Breakdown voltage of a drift layer during a short circuit: a 1200 V class 4H-SiC MOSFET

PROBLEM

A vertical n-channel MOSFET of the 1200 V class is turned on while its drain is connected to the supply. The channel sets the current density, and the n-type drift layer below it carries both this current and a high voltage. Treat the drift layer as a one-dimensional model with these data:

• donor density N = 8 × 10¹⁵ cm⁻³, fully ionised and uniform
• layer thickness W = 10 µm
• voltage across the drift layer in the short circuit V = 800 V
• short-circuit current density J₁ = 8000 A/cm²
• current density in a region of current crowding J₂ = 40000 A/cm²

The material parameters are assumed values for the model, held constant at the instant considered:

• relative permittivity εr = 10 (assumed)
• saturated electron velocity v = 2 × 10⁷ cm/s (assumed)
• field above which the velocity is saturated Fs = 10⁵ V/cm (assumed)
• critical field Ec = 2.5 × 10⁶ V/cm (assumed)

Breakdown is defined by a fixed field: it occurs when the largest field in the layer reaches Ec. Carriers created by impact ionisation are left out of the space charge and of the current, so there is no multiplication feedback. The state is steady, and the layer contains no holes.

(a) Derive the breakdown voltage V_B as a function of J, with its range of validity.
(b) Find V_B without current and at J₁.
(c) Find the current density that gives the highest V_B, and that highest value.
(d) Find V_B at J₂, and the current density at which V_B has fallen back to its zero-current value.
(e) Find the peak field at V = 800 V, without current and at J₁.
(f) Find the largest J for which the formula holds, and compare V_B over the whole range with the class voltage of 1200 V.

SOLUTION

(a) The formula

Conventions. The coordinate x runs from the body side of the drift layer, x = 0, to the n⁺ drain side, x = W. The drain is positive, so the electric field points towards −x. Write Eₓ = −F, where F is positive. Electrons move towards +x. J is the magnitude of their current density, and q is the positive elementary charge.

Step 1: the space charge. In a steady state without generation, J is the same at every x. Where F ≥ Fs, each electron drifts at v, so the electron density is

n = J/(qv).

This density is uniform. Its gradient is zero, so there is no diffusion current to add to the drift current. Donors contribute +qN to the charge density and electrons contribute −qn:

ρ = qN − J/v.

The moving electrons therefore cancel part of the donor charge when J < qNv. They outweigh it when J > qNv.

Step 2: the field. Gauss's law, with ε = εr ε₀, reads dEₓ/dx = ρ/ε. With Eₓ = −F this becomes

dF/dx = −ρ/ε.

Since ρ is uniform, F is a straight line in x, and its largest value lies at one end of the layer.

Step 3: breakdown with net positive charge, ρ ≥ 0. The field falls towards the drain, so the peak is at x = 0. Setting F(0) = Ec gives

F(x) = Ec − ρx/ε.

The voltage is the area under this line:

V_B = ∫₀ᵂ F dx = Ec W − ρW²/(2ε).

Step 4: breakdown with net negative charge, ρ < 0. The field rises towards the drain, so the peak is at x = W. Setting F(W) = Ec gives

F(x) = Ec − |ρ|(W − x)/ε.

Its integral from 0 to W is Ec W − |ρ|W²/(2ε). Both cases are covered by

V_B = Ec W − W² |qN − J/v| / (2ε).

Step 5: the range. In both cases the smallest field at breakdown is Ec − |ρ|W/ε. With current flowing, it must be at least Fs, because Step 1 used the saturated velocity throughout the layer:

|qN − J/v| W ≤ ε(Ec − Fs).

Without current there is no velocity to saturate. Full depletion then requires a field that does not change sign, which gives qNW ≤ εEc. If the velocity is taken as saturated down to zero field, Fs = 0 and the two conditions have the same form.

Units. The second term of V_B has the unit (cm²)(C/cm³)/(C/(V cm)) = V, as required.

(b) Breakdown voltage without current and at J₁

The constants of the layer are

ε = εr ε₀ = 8.854 × 10⁻¹³ C/(V cm)
qN = 0.001282 C/cm³
Ec W = (2.5 × 10⁶ V/cm)(0.0010 cm) = 2500 V

Without current, ρ = qN. The field drop across the layer is qNW/ε = 1.45 × 10⁶ V/cm, which is smaller than Ec, so the layer is fully depleted at breakdown. Then

V_B(0) = 2500 V − (0.0010 cm)² (0.001282 C/cm³) / (2 × 8.854 × 10⁻¹³ C/(V cm))
= 1776 V.

At J₁ the electrons contribute a charge density of magnitude

J₁/v = (8000 A/cm²)/(2 × 10⁷ cm/s) = 4.000 × 10⁻⁴ C/cm³.

The net charge density is

ρ₁ = 0.001282 C/cm³ − 4.000 × 10⁻⁴ C/cm³ = 8.817 × 10⁻⁴ C/cm³.

It is positive, so the field peaks at the body side. The smallest field at breakdown is Ec − ρ₁W/ε = 1.50 × 10⁶ V/cm. This exceeds Fs, so the formula applies:

V_B(J₁) = 2500 V − (0.0010 cm)² (8.817 × 10⁻⁴ C/cm³) / (2 × 8.854 × 10⁻¹³ C/(V cm))
= 2002 V.

The short-circuit current raises the breakdown voltage of the model layer by 226 V. The slope of the formula gives the same gain. For J < qNv,

dV_B/dJ = W²/(2εv) = 0.0282 V cm²/A,

and multiplication by J₁ gives 226 V.

(c) The highest breakdown voltage

The subtracted term in V_B is never negative, and it vanishes when J/v = qN. The maximum is therefore at

J₀ = qNv = (0.001282 C/cm³)(2 × 10⁷ cm/s) = 2.56 × 10⁴ A/cm².

There the electron density equals N, the net charge is zero, and the field is Ec at every x. The breakdown voltage is

V_B(J₀) = Ec W = 2500 V.

This maximum does not depend on the doping. Doping sets the current density at which the maximum occurs.

(d) Beyond the maximum

At J₂ the net charge density is

ρ₂ = qN − J₂/v = −7.183 × 10⁻⁴ C/cm³.

The sign is negative, so the peak field has moved to the drain side. The smallest field at breakdown, now at the body side, is Ec − |ρ₂|W/ε = 1.69 × 10⁶ V/cm, again above Fs. The formula gives

V_B(J₂) = Ec W − W²|ρ₂|/(2ε) = 2094 V.

Above J₀ the slope of V_B is −W²/(2εv). Added current now lowers the breakdown voltage at the same rate at which it raised it below J₀.

The current density J runs from zero to 2qNv in the plot of V_B, with N = 8 × 10¹⁵ cm⁻³, W = 10 µm, εr = 10, v = 2 × 10⁷ cm/s and Ec = 2.5 × 10⁶ V/cm held fixed. Two straight branches of opposite slope meet in a sharp maximum of 2500 V at J₀. The marked points are the values at J₁, J₀ and J₂, and the horizontal line is the breakdown voltage without current.

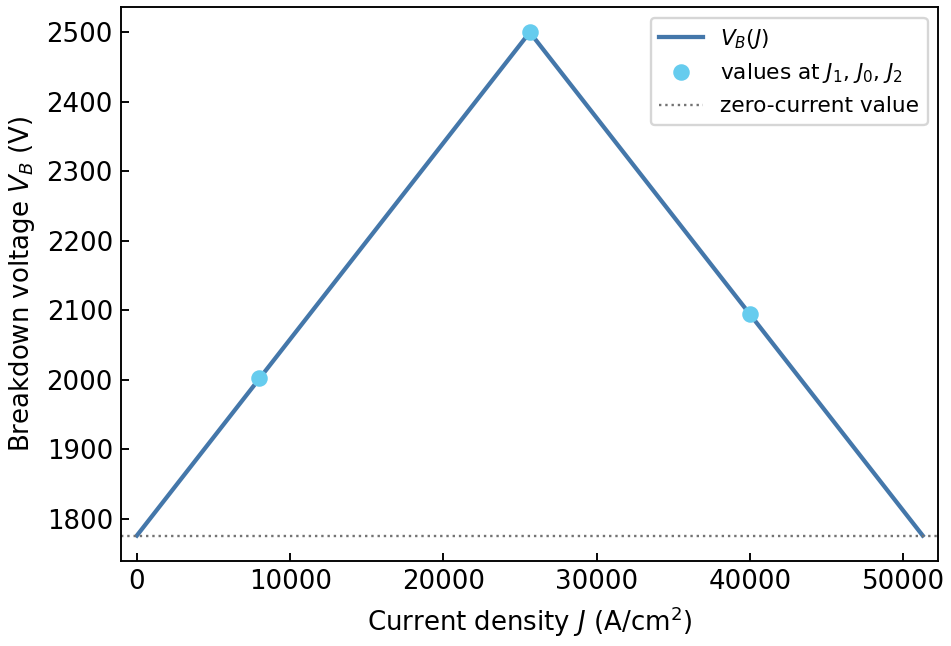

V_B returns to its zero-current value when |qN − J/v| = qN. The solution other than J = 0 is

J = 2qNv = 5.13 × 10⁴ A/cm².

(e) Peak field at the short-circuit voltage

Take a voltage V below breakdown at which F ≥ Fs throughout the layer, or F ≥ 0 throughout if there is no current. The line F(x) then has the same slope −ρ/ε, and its area must equal V. Its value at the middle of the layer is therefore V/W, and

F(x) = V/W + ρ(W/2 − x)/ε.

The largest and smallest fields are

F_max = V/W + |ρ|W/(2ε),
F_min = V/W − |ρ|W/(2ε).

Setting F_max = Ec and solving for V returns the formula of part (a). Because F_max grows with V at fixed J, raising the voltage within this range first brings F_max to Ec at V_B.

For V = 800 V, the mean field is V/W = 8.00 × 10⁵ V/cm.

• Without current: F_max = 1.524 × 10⁶ V/cm and F_min = 7.62 × 10⁴ V/cm. F_min is positive, so the layer is fully depleted.
• At J₁: F_max = 1.298 × 10⁶ V/cm and F_min = 3.02 × 10⁵ V/cm. F_min exceeds Fs, so the velocity is saturated throughout.

At the same voltage, the current lowers the peak field at the body side by J₁W/(2εv) = 2.26 × 10⁵ V/cm. It raises the field at the drain side by the same amount, and the field at mid-layer stays at V/W.

(f) Limit of the range and comparison with the class voltage

For J > qNv, the condition of Step 5 reads (J/v − qN)W ≤ ε(Ec − Fs). The largest permitted current density is

J_lim = v[qN + ε(Ec − Fs)/W] = 6.81 × 10⁴ A/cm².

At this limit the field runs linearly from Fs at the body side to Ec at the drain side. Its mean is (Ec + Fs)/2, so

V_B(J_lim) = W(Ec + Fs)/2 = 1300 V.

Between J = 0 and J_lim, V_B rises linearly to J₀ and then falls linearly. Its lowest value must lie at one end of the range. The two end values are 1776 V and 1300 V, and the second is the lower. It exceeds the class voltage of 1200 V, so under the stated premises V_B of the model layer stays above the class voltage for every J from zero to J_lim.

RESULTS

J = 0: V_B = 1776 V, peak at the body side
J = J₁ = 8000 A/cm²: V_B = 2002 V, peak at the body side
J = J₀ = 2.56 × 10⁴ A/cm²: V_B = 2500 V, uniform field
J = J₂ = 40000 A/cm²: V_B = 2094 V, peak at the drain side
J = J_lim = 6.81 × 10⁴ A/cm²: V_B = 1300 V, peak at the drain side

These results rest on the assumed material parameters. They are results of the model layer.